# At what field does a ferroelectric domain wall escape from a planar defect?

**Question**

I am modelling a wall between two antiparallel domains in a BiFeO₃ memory capacitor. The wall sits at a planar strain defect parallel to it, and I apply a field $E$ along the polarisation axis. If $s(x)$ is the wall energy per area at position $x$, I expect

$$E_c=\frac{\max(ds/dx)}{2P_s},$$

and, for a Gaussian well of depth $s_0$ and standard deviation $w$,

$$E_c=\frac{s_0}{2P_s w\sqrt e}.$$

Where do the factor 2 and the $\sqrt e$ come from? Can the result be reached without postulating a rigid wall with a given $s(x)$?

---

**Answer**

The 2 is the polarisation reversal from $-P_s$ to $+P_s$. The $\sqrt e$ comes from the steepest point of the Gaussian, one standard deviation from its centre. The first derivation below uses the energy of a rigid wall. The second starts from the local polarisation equation and obtains the wall's motion from it.

**Conventions.** The coordinate $x$ is normal to the wall, and the polarisation axis lies in the wall plane. The domain on the left has polarisation $+P_s$, the one on the right $-P_s$. A field $E>0$ points along $+P_s$ and pushes the wall towards $+x$. The field is uniform, and the electrodes hold the voltage fixed and screen the polarisation charge at their surfaces.

## Derivation 1: the energy minimum disappears

At fixed field, the polarisation contributes $-P_sE$ per volume on the left and $+P_sE$ on the right. The linear dielectric energy is taken to be the same in both domains, so it doesn't depend on wall position. Moving the wall by $dx$ turns a slab of $-P_s$ into $+P_s$ and changes the energy per area by $-2P_sE\,dx$. Up to a constant,

$$G(x)=s(x)-2P_sEx,\qquad G'(x)=s'(x)-2P_sE .$$

Let the wall start at a minimum $x_0$ of $s$ and move downhill in $G$, without inertia or thermal activation. Let $s'$ be continuous and reach its maximum over $x\ge x_0$ at $x_m$.

- At the start, $s'(x_0)=0$, so $G'(x_0)=-2P_sE<0$ and the wall moves to the right.
- If $2P_sE\le s'(x_m)$, then $G'(x_m)\ge0$. By continuity $G'$ has a zero between $x_0$ and $x_m$, or at $x_m$. The wall stops at the first such zero.
- If $2P_sE>s'(x_m)$, then $G'<0$ for every $x\ge x_0$. No resting place remains and the wall escapes.

The threshold is therefore

$$E_c=\frac{1}{2P_s}\max_{x\ge x_0}s'(x).$$

For the Gaussian well, measure $s$ from its value far from the defect:

$$s(x)=-s_0e^{-x^2/2w^2},\qquad s'(x)=\frac{s_0x}{w^2}e^{-x^2/2w^2},$$

$$s''(x)=\frac{s_0}{w^2}\left(1-\frac{x^2}{w^2}\right)e^{-x^2/2w^2}.$$

On the right-hand side $s''$ changes from positive to negative at $x=w$. The slope there is $s_0/(w\sqrt e)$, which gives

$$\boxed{E_c=\frac{s_0}{2P_sw\sqrt e}}$$

**The barrier on the way to escape.** Put $y=x/w$ and $b=E/E_c$. The equilibrium condition becomes

$$y\,e^{(1-y^2)/2}=b .$$

For $0<b<1$ it has a stable root $y_1<1$, where $s''>0$, and an unstable root $y_2>1$, where $s''<0$. The barrier per area between them is

$$\Delta G=s_0\left[e^{-y_1^2/2}-e^{-y_2^2/2}-\frac{b}{\sqrt e}(y_2-y_1)\right].$$

Near $y=1$ the left side of the equilibrium condition is $1-(y-1)^2$ to second order, so the roots lie at $1\mp\sqrt{1-b}$. Integrating $G'$ between them gives the leading behaviour

$$\Delta G\simeq\frac{4s_0}{3\sqrt e}(1-b)^{3/2}\qquad(b\to1^-).$$

The barrier vanishes at the same field as the minimum.

The energy minimum shifts to the right as the field grows, and at $E=E_c$ it has merged with the maximum into a level inflection at $x=w$. The curves show $G(x)/s_0$ for the Gaussian well, each at a fixed $E/E_c$. Above $E_c$ the energy falls steadily to the right, and nothing holds the wall.

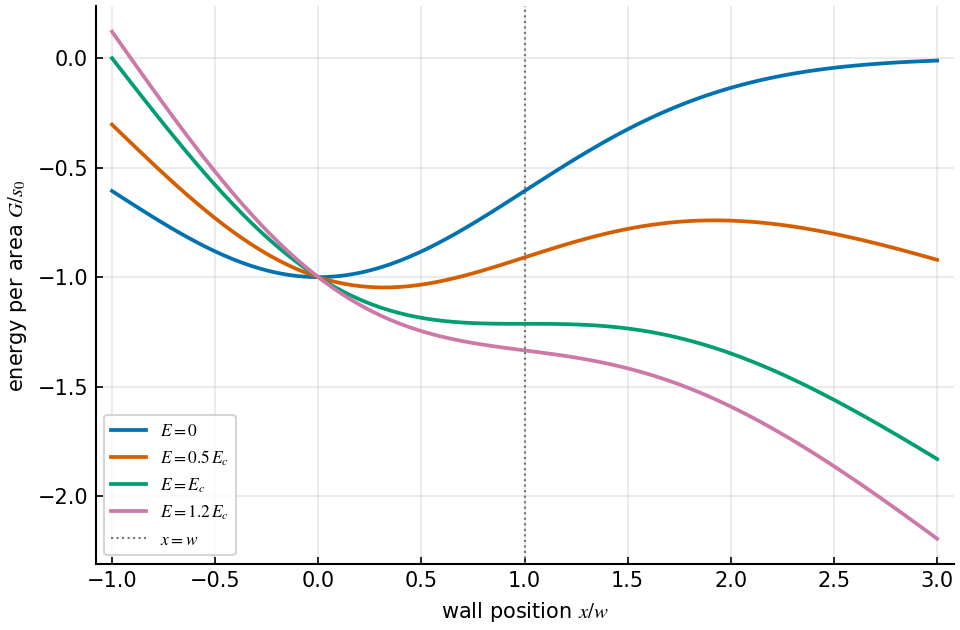

For numbers, take a model wall with assumed $P_s=$ 0.6 C/m², $s_0=$ 0.01 J/m² and $w=$ 5 nm. These are parameters of the model, not measured properties of BiFeO₃. They give $E_c=$ 1.01 × 10⁶ V/m. Below that field:

| $E/E_c$ | Resting position $x$ (nm) | Barrier per area (J/m²) |
|---|---|---|
| 0.5 | 1.60 | 0.00307 |
| 0.9 | 3.47 | 2.59 × 10⁻⁴ |
| 0.99 | 4.51 | 8.10 × 10⁻⁶ |

## Derivation 2: the local polarisation equation

Now there is no postulated $s(x)$. Let $P(x,t)$ be the polarisation component along the axis, with energy density

$$g=f_0\left(\frac{P^2}{P_s^2}-1\right)^2+\frac{\kappa}{2}(\partial_xP)^2+u(x)\left(\frac{P^2}{P_s^2}-1\right)-EP .$$

The strain defect enters through $u(x)$, coupled to $P^2$. For $u>0$ it favours the small $|P|$ inside a wall. Write $f(P)$ for the first term. Relaxational dynamics with a damping coefficient $\Gamma>0$ reads

$$\Gamma\,\partial_tP=\kappa\,\partial_x^2P-f'(P)-\frac{2uP}{P_s^2}+E .$$

**The free wall.** For $u=E=0$ a static solution is

$$P_0(\xi)=-P_s\tanh\frac{\xi}{\delta},\qquad \delta^2=\frac{\kappa P_s^2}{2f_0}.$$

It satisfies $\kappa P_0''=f'(P_0)$. Differentiating once gives

$$\kappa P_0'''-f''(P_0)P_0'=0 .$$

**The wall with defect and field.** Write $P=P_0(\xi)+p(\xi,t)$ with $\xi=x-X(t)$, and treat $u$, $E$, $p$ and $\dot X$ as first-order small. Define the wall position $X$ by $\int P_0'\,p\,d\xi=0$. To first order,

$$\Gamma(-\dot XP_0'+\partial_tp)=\kappa p''-f''(P_0)p-\frac{2u(\xi+X)P_0}{P_s^2}+E .$$

Multiply by $P_0'$ and integrate over $\xi$.

1. The $\partial_tp$ term vanishes, by the definition of $X$.
2. Two integrations by parts turn the terms in $p$ into $\int p\,[\kappa P_0'''-f''(P_0)P_0']\,d\xi=0$. The boundary terms vanish because $P_0'$ and $P_0''$ decay far from the wall while $p$ and $p'$ stay bounded.
3. The field term is $E\int P_0'\,d\xi=-2P_sE$.
4. In the defect term, $P_0^2/P_s^2=1-\operatorname{sech}^2(\xi/\delta)$. One integration by parts, for a localised $u$, gives

$$-\int u(\xi+X)\frac{d}{d\xi}\frac{P_0^2}{P_s^2}\,d\xi=\sigma'(X),\qquad \sigma(X)=-\int u(\xi+X)\operatorname{sech}^2\frac{\xi}{\delta}\,d\xi .$$

The deformation $p$ has dropped out, leaving

$$\eta\dot X=2P_sE-\sigma'(X),\qquad \eta=\Gamma\int P_0'^2\,d\xi=\frac{4\Gamma P_s^2}{3\delta}.$$

The function $\sigma$ plays the part of $s$, now expressed through the defect and the wall profile.

**Escape from the travel time.** Start at $X=0$, the centre of a symmetric well, and let $m$ be the maximum of $\sigma'$ for $X\ge0$.

- If $2P_sE>m$, the speed is at least $(2P_sE-m)/\eta$, so the wall covers any finite distance in a finite time.
- If $0<2P_sE\le m$, there is a first point $X_*>0$ with $\sigma'(X_*)=2P_sE$. With $C$ a bound on $|\sigma''|$, the speed before that point is at most $C(X_*-X)/\eta$. The time to reach it is then at least $(\eta/C)\int_0^{X_*}dX/(X_*-X)$, which diverges.

Hence $E_c=m/(2P_s)$, without counting energy minima.

**The Gaussian defect.** Let $u(x)=u_0e^{-x^2/2w^2}$ and take $\delta/w\to0$ with $s_0=2\delta u_0$ fixed. Since $\int\operatorname{sech}^2z\,dz=2$,

$$\sigma(X)\to-s_0e^{-X^2/2w^2},\qquad \sigma'(X)\to\frac{s_0}{w}\,y\,e^{-y^2/2},\quad y=\frac Xw .$$

The inequality $e^t\ge1+t$ with $t=y^2-1$ gives $e^{y^2-1}\ge y^2$. For $y\ge0$ its square root rearranges to $y\,e^{-y^2/2}\le e^{-1/2}$, with equality at $y=1$. So $m=s_0/(w\sqrt e)$, and again

$$\boxed{E_c=\frac{s_0}{2P_sw\sqrt e}}$$

**A wall of finite thickness.** At finite $\delta$ and the same $s_0=2\delta u_0$, the slope is an average of the thin-wall slope:

$$\sigma'(X)=\frac{s_0}{w}\int\frac{\operatorname{sech}^2z}{2}\,F\!\left(y+\frac{\delta}{w}z\right)dz,\qquad F(y)=y\,e^{-y^2/2}.$$

The weight is positive and integrates to 1, so the average can't exceed the maximum of $F$. Finite thickness doesn't raise the depinning field at fixed $s_0$. The weight has variance $\pi^2/12$, while $F'(1)=0$ and $F''(1)=-2/\sqrt e$. To second order in $\delta/w$,

$$E_c(\delta)=\frac{s_0}{2P_sw\sqrt e}\left(1-\frac{\pi^2\delta^2}{12w^2}\right).$$

With an assumed $\delta=$ 0.5 nm the correction lowers the model's field by 0.82 per cent, to 1.00 × 10⁶ V/m. With an assumed $f_0=$ 2 × 10⁸ J/m³, the two expansion parameters are $u_0/f_0=$ 0.050 and $P_sE_c/f_0=$ 0.0030, both below one tenth.

## What each route assumes

**Both routes** take a flat wall parallel to the defect, a uniform field along the polarisation axis, no inertia and no thermal activation.

**Derivation 1** also assumes that:

- the wall is rigid, with an energy $s(x)$ that doesn't depend on $E$;
- the wall moves downhill in $G$ from a minimum of $s$;
- the well is Gaussian, for the boxed formula.

It needs no form for the polarisation profile or for the defect coupling.

**Derivation 2** also assumes that:

- the energy density has the stated quartic form, with the defect coupled to $P^2$;
- the polarisation relaxes with constant damping $\Gamma$, which cancels from the threshold;
- the defect and the field are weak enough to be kept to first order;
- $u(x)$ is Gaussian and $\delta/w\to0$, for the boxed formula.

It doesn't postulate rigidity: the wall may deform, and the deformation drops out of the equation of motion at first order.